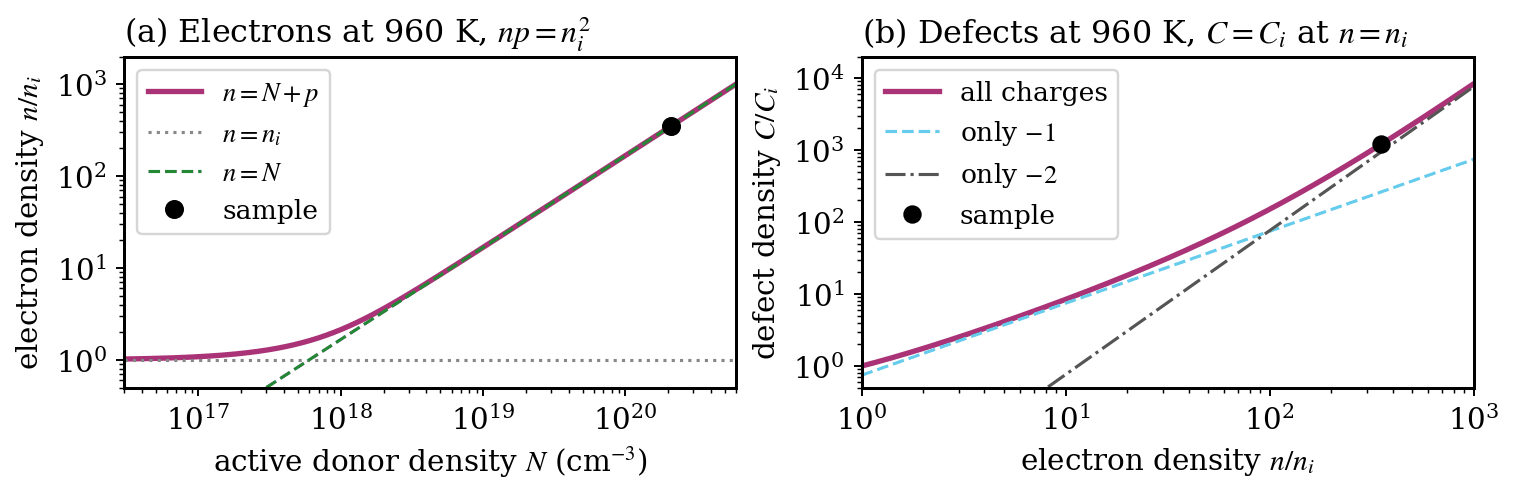

The figure follows a model semiconductor with silicon-like bands, held in equilibrium at 960 K. Its point defects can carry charges from +2 to −2. Two balances shape the curves, and together they give something that isn't plotted: the average charge of a defect.

**Step 1: count the electrons.** Heat creates electrons (density $n$) and holes (density $p$) in pairs, with $np=n_i^2$, where $n_i$ is the density of each without doping. Active donors of density $N$ add positive charge, so neutrality requires $n=N+p$. Together,

$$n=\frac{N}{2}+\sqrt{\frac{N^2}{4}+n_i^2}.$$

With few donors, $n$ stays at $n_i$, the flat part of panel (a). With many, holes become negligible and $n$ follows $N$. The dotted and green dashed lines cross where $N=n_i$, so you can read $n_i$ off the horizontal axis there.

**Step 2: charge the defects.** At fixed temperature, the density of neutral defects is set by the cost of forming them, whatever the doping. A defect of charge −1 is a neutral one that has captured an electron, so mass action makes its density proportional to $n$. Two captures give $n^2$. On the logarithmic axes of panel (b), these are straight lines of slope 1 and 2.

The total density $C$, drawn relative to its undoped value $C_i$, is the sum over all charges. At the left edge, the gap between the magenta curve and the light blue line comes mostly from neutral defects. Their density doesn't grow with $n$, so far to the right only the two negative states matter.

**Step 3: estimate the average charge.** Start at the black dot in panel (b) and read its height. Then drop straight down to the light blue line and read that height too. The lower value divided by the upper one is the fraction $f$ of defects with charge −1. Nearly all the others have charge −2, so the average charge, in units of the elementary charge, is

$$\bar q\approx-\left[f+2(1-f)\right]=-(2-f).$$

You should get about −1.8.

The magenta curve's steepness gives the same answer. Raising $n$ by 1% raises the −1 population by 1% and the −2 population by about 2%. The total therefore grows by the average of these, weighted by population: its slope on logarithmic axes is $-\bar q$.

**Step 4: find the doping for another charge.** Where the two broken lines in panel (b) cross, both negative states are equally common, so $\bar q\approx-1.5$. Carry that $n/n_i$ to the vertical axis of panel (a), go across to the magenta curve and then down: the donor density needed is about $6\times10^{19}\ \text{cm}^{-3}$.

Both balances treat the electrons as a dilute gas. At the black dot they are crowded enough for this to be only approximate, so the −1.8 is the model's value.